\section*{Residual entropy and the ice rules}

A system of $N$ molecules has discrete energy levels $E_0<E_1<E_2<\dots$ with degeneracies $W_0,g_1,g_2,\dots$. This guide finds the entropy that remains as $T\to0$, shows when it vanishes per molecule, and then counts the hydrogen arrangements of ice Ih. At each \textbf{Predict}, cover the lines below it and write down your answer before reading on.

\subsection*{1. Premises and conventions}

The entropy of a probability distribution $P_i$ over microstates is
\begin{equation}
S=-k\sum_i P_i\ln P_i ,
\end{equation}
where $k$ is Boltzmann's constant. For the microcanonical distribution each of $W$ accessible states has $P_i=1/W$, so $S=k\ln W$. We write $\beta=1/(kT)$ and $R=N_{\mathrm A}k$, and we assume that the canonical partition function converges for every $\beta>0$. Nuclear spin states and isotopic mixing are left out of all counts.

The order of limits is part of the definition. First $T\to0$ at fixed $N$, then $N\to\infty$:
\begin{equation}
s_0=\lim_{N\to\infty}\frac1N\,\lim_{T\to0}S(T,N),
\end{equation}
whenever the outer limit exists.

\subsection*{2. The entropy at zero temperature}

At energy $E_0$ the microcanonical entropy is $k\ln W_0$ at once, since $W_0$ states are accessible.

\textbf{Predict.} A canonical system is cooled at fixed $N$. Does its entropy approach the same value?

Measure energies from the lowest level, $\Delta_j=E_j-E_0$, and separate that level in the partition function:
\begin{equation}
Z=e^{-\beta E_0}\,[W_0+r(\beta)],\qquad r(\beta)=\sum_{j\ge1}g_j e^{-\beta\Delta_j}.
\end{equation}
Inserting $P_i=e^{-\beta E_i}/Z$ into the entropy gives $S/k=\ln Z+\beta U$, with $U$ the mean energy. The terms in $\beta E_0$ cancel, which leaves
\begin{equation}
\frac{S}{k}=\ln[W_0+r(\beta)]+\frac{\sum_{j\ge1}g_j\,\beta\Delta_j\,e^{-\beta\Delta_j}}{W_0+r(\beta)} .
\end{equation}

Two bounds settle the limit. First, fix some $\beta_0>0$. For $\beta>\beta_0$ every $\Delta_j$ in the sum is at least $\Delta_1$, so
\begin{equation}
r(\beta)\le e^{-(\beta-\beta_0)\Delta_1}\,r(\beta_0)\longrightarrow0 .
\end{equation}
Second, the function $xe^{-x/2}$ has its maximum $2/e$ at $x=2$. With $x=\beta\Delta_j$ this gives
\begin{equation}
\sum_{j\ge1}g_j\,\beta\Delta_j\,e^{-\beta\Delta_j}\le\frac2e\,r(\beta/2)\longrightarrow0 .
\end{equation}
The canonical entropy therefore approaches the microcanonical one:
\begin{equation}
\lim_{T\to0}S(T,N)=k\ln W_0,\qquad s_0=k\lim_{N\to\infty}\frac{\ln W_0}{N}.
\end{equation}

\subsection*{3. When does the residual entropy vanish?}

\textbf{Predict.} Take three cases: $W_0=2$, $W_0=N^3$ and $W_0=a^N$ with a constant $a>1$. Which of them leaves an entropy per molecule?

The three values of $(\ln W_0)/N$ are
\begin{equation}
\frac{\ln2}{N}\to0,\qquad \frac{3\ln N}{N}\to0,\qquad \frac{N\ln a}{N}=\ln a .
\end{equation}
Degeneracy by itself is not enough; its growth with $N$ decides. Since $W_0\ge1$, the ratio $(\ln W_0)/N$ cannot be negative. It tends to zero precisely when, for every $\varepsilon>0$, the inequality $W_0<e^{\varepsilon N}$ holds for all sufficiently large $N$. Thus $s_0=0$ if and only if $W_0$ grows more slowly than every exponential in $N$.

The ratio $(\ln W_0)/N$, which is the zero-temperature entropy per molecule in units of $k$, is plotted against $N$ for the three cases, with $a=3/2$ held fixed. The curve for $W_0=N^3$ starts above the exponential case but falls below it and tends to zero, as does the curve for $W_0=2$. Only the exponential case keeps a constant value, $\ln\frac32$.

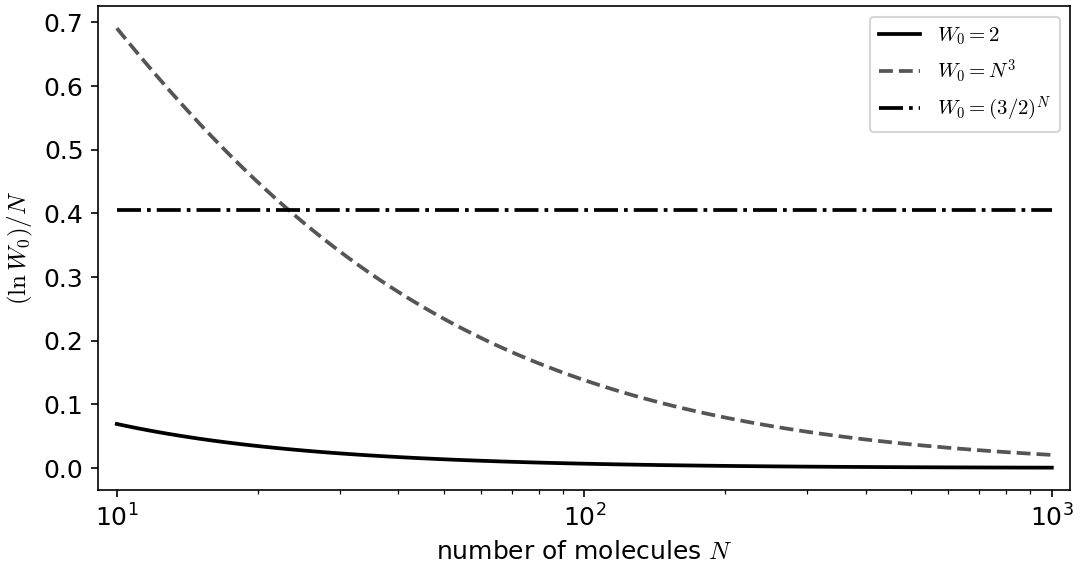

\subsection*{4. Arrangements that are frozen in}

Now let a crystal have $W_0$ molecular arrangements, labelled $\alpha$, that no longer interconvert during cooling. Assume that they were frozen in with equal probabilities $1/W_0$. Within arrangement $\alpha$ the vibrational states $j$ stay in equilibrium, with probabilities $q_{\alpha j}$ that sum to one.

\textbf{Predict.} The joint probability is $P_{\alpha j}=q_{\alpha j}/W_0$. Into which two parts does the entropy split?

Write $\ln P_{\alpha j}=\ln q_{\alpha j}-\ln W_0$ and sum:
\begin{equation}
S=k\ln W_0+\frac1{W_0}\sum_\alpha S_\alpha(T),\qquad
S_\alpha=-k\sum_j q_{\alpha j}\ln q_{\alpha j}.
\end{equation}
Assume further that each arrangement has a single lowest vibrational state. Section 2, applied to one arrangement with degeneracy one, gives $S_\alpha\to k\ln1=0$. Thus $S\to k\ln W_0$ again, where $W_0$ now counts frozen-in arrangements. Their energies need not be equal, because equal weights were assumed directly.

The first term is invisible to an integral over the heat capacity $C$. At constant volume, with the weights $1/W_0$ fixed, $C$ is the average of $C_\alpha=T\,dS_\alpha/dT$, and so
\begin{equation}
\int_0^T\frac{C(T')}{T'}\,dT'=\frac1{W_0}\sum_\alpha S_\alpha(T)=S(T)-k\ln W_0 .
\end{equation}
The residual entropy is the difference between the statistical entropy and this calorimetric integral.

\subsection*{5. A first count: head-tail disorder}

Place a linear molecule AB on each of $N$ sites. It may point in either of two opposite directions, and its choice is independent of all the others.

\textbf{Predict.} What is the residual entropy per mole?

There are two choices per site, hence
\begin{equation}
W_0=2^N,\qquad S_{0,\mathrm m}=N_{\mathrm A}k\ln2=R\ln2 .
\end{equation}
In ice the choices are not independent, because neighbouring molecules share hydrogen bonds.

\subsection*{6. The ice rules}

The model of ice Ih has these premises:
\begin{enumerate}
\item Each oxygen site is joined by hydrogen bonds to four neighbouring oxygen sites. The network is closed by periodic boundaries, so no site lacks a neighbour.
\item Each bond holds one proton, which sits near one or the other of its two ends.
\item Each oxygen has two near protons and two far ones, so that every site carries a molecule H$_2$O.
\item All arrangements that obey these rules have equal weight, as in Section 2 or Section 4.
\end{enumerate}

\textbf{Predict.} How many bonds are there, and how many proton placements exist before rule 3 is imposed?

Each of $N$ sites has four bond ends, and each bond has two ends. The number of bonds is therefore twice $N$. With two positions per proton there are $2^{2N}$ placements.

Now look at one oxygen. Its four protons can be near or far in $2^4$ ways. Rule 3 accepts those with two near protons, of which there are
\begin{equation}
\binom{4}{2}=6 .
\end{equation}
If all $2^{2N}$ placements are equally likely, one chosen oxygen therefore satisfies rule 3 with probability $6/2^4$.

\textbf{Predict.} Suppose the $N$ conditions are treated as statistically independent. What is $W_0$?

This independence is Pauling's premise. It multiplies the probabilities:
\begin{equation}
W_{\mathrm P}=2^{2N}\left(\frac6{2^4}\right)^N=\left(\frac6{2^2}\right)^N=\left(\frac32\right)^N .
\end{equation}
The growth is exponential, so the entropy per molecule survives the limit:
\begin{equation}
s_{\mathrm P}=k\ln\frac32,\qquad S_{\mathrm P,m}=R\ln\frac32 .
\end{equation}

\textbf{Predict.} Count in the other order: first orient the molecules, then demand that each bond holds one proton. Does the estimate change?

Each molecule has six orientations, one for each pair of bonds that receives its protons. A given bond end has a near proton in three of the six. For two independently oriented neighbours, the ends of their common bond are near--near, near--far, far--near or far--far with equal probability. Two of these four cases put one proton on the bond. Treating the conditions on all bonds as independent gives
\begin{equation}
6^N\left(\frac12\right)^{2N}=\left(\frac{6}{4}\right)^N=\left(\frac32\right)^N,
\end{equation}
the same estimate.

\subsection*{7. What the independence premise leaves out}

The conditions at different oxygens are linked through closed loops of bonds. The full count can be written so that these loops appear explicitly.

For a site $v$ and one of its bonds $b$, let $\sigma_{vb}=+1$ if the proton on $b$ is near $v$, and $\sigma_{vb}=-1$ if it is far. At one site call the four values $\sigma_1,\dots,\sigma_4$. We seek a factor $D_v$ that equals 1 when rule 3 holds and 0 otherwise. Try
\begin{equation}
D_v=A+B\sum_{i<j}\sigma_i\sigma_j+C'\,\sigma_1\sigma_2\sigma_3\sigma_4 .
\end{equation}
The pair sum is 6 when all four signs agree, 0 when one differs from the other three, and $-2$ for two of each. The fourfold product is $1$, $-1$ and $1$ in these cases. The requirements are
\begin{equation}
A+6B+C'=0,\qquad A-C'=0,\qquad A-2B+C'=1 .
\end{equation}
The second gives $C'=A$, the first then gives $B=-A/3$, and the third becomes $A\,(1+\frac23+1)=1$, so $A=6/2^4$. Hence
\begin{equation}
D_v=\frac6{2^4}\left[1-\frac13\sum_{i<j}\sigma_i\sigma_j+\sigma_1\sigma_2\sigma_3\sigma_4\right],
\qquad W_0=\sum_{\text{placements}}\ \prod_v D_v .
\end{equation}

Multiply out the product. Each site contributes a term with none, two or four of its bond ends selected.

\textbf{Predict.} What remains of a term after summing over the two positions of the proton on one bond?

If neither end of the bond is selected, the sum is $1+1=2$. If one end is selected, it is $1-1=0$. If both are selected, the two signs are opposite, their product is $-1$, and the sum is $-2$. Each surviving term therefore corresponds to a set $G$ of bonds, selected at both ends, that meets every site in 0, 2 or 4 bonds. Let $n_2$ and $n_4$ be the numbers of sites met in 2 and 4 bonds. The factors are $2^{2N}$ from the positions, $(6/2^4)^N$ from the sites, $(-1)^{|G|}$ from the selected bonds and $(-1/3)^{n_2}$ from the pairs.

\textbf{Predict.} Can a set of bonds contribute negatively?

Count the ends of the selected bonds: $2|G|=2n_2+4n_4$, so $|G|=n_2+2n_4$ and $(-1)^{|G|}=(-1)^{n_2}$. The signs cancel, and
\begin{equation}
W_0=\left(\frac32\right)^N\sum_G 3^{-n_2(G)} .
\end{equation}
Every term is positive. The empty set contributes 1 and reproduces Pauling's count. The set of all bonds has $n_2=0$ and contributes another 1. Consequently
\begin{equation}
W_0\ge2\left(\frac32\right)^N,\qquad
\frac{k\ln W_0}{N}\ge k\ln\frac32+\frac{k\ln2}{N}.
\end{equation}
Pauling's value is thus a lower bound to the residual entropy of the ice-rule model, and in that model $s_0$ cannot vanish.

\subsection*{8. Test the loop sum by hand}

Take a small closed network that obeys the same rules: five sites, each bonded to the other four. It is a test case for the algebra, not a piece of ice.

\textbf{Predict.} Which sets $G$ occur?

If no site is met in four bonds, $G$ is empty or a single cycle, because two separate cycles would need at least six sites. There are $\binom{5}{3}=10$ triangles, $3\binom{5}{4}=15$ four-cycles and $4!/2=12$ five-cycles. If some site is met in four bonds, the unselected bonds avoid that site. They again meet every site in an even number of bonds, and they form the empty set, a triangle or a four-cycle. Exchanging selected and unselected bonds leaves $n_2$ unchanged. The loop sum is therefore
\begin{equation}
W_0=\left(\frac32\right)^5\left[2\left(1+\frac{10}{3^3}+\frac{15}{3^4}\right)+\frac{12}{3^5}\right].
\end{equation}
Its value is 24, while the empty set alone gives 7.59.

A direct count confirms it. Give the bond between sites $i$ and $j$ the factor $x_i+x_j$, whose two terms name the end near the proton. In the product over all ten bonds, the coefficient of $x_1^2x_2^2x_3^2x_4^2x_5^2$ counts the placements with two near protons at every site. That coefficient is 24.

\subsection*{9. Numerical illustration: ice Ih}

Consider 2 mol of ice Ih, described by the premises of Section 6 together with Pauling's independence premise.

\textbf{Predict.} Is its molar residual entropy larger or smaller than that of head-tail disorder?

Since $3/2<2$, it is smaller. Per mole,
\begin{equation}
S_{\mathrm P,m}=R\ln\frac32=3.37\ \mathrm{J\,mol^{-1}\,K^{-1}},
\end{equation}
whereas head-tail disorder gives
\begin{equation}
R\ln2=5.76\ \mathrm{J\,mol^{-1}\,K^{-1}} .
\end{equation}
For the whole sample the residual entropy is
\begin{equation}
S_{\mathrm P}=nR\ln\frac32=6.74\ \mathrm{J\,K^{-1}},
\end{equation}
where $n$ is the amount of ice. By Section 7, the full ice-rule count cannot give less.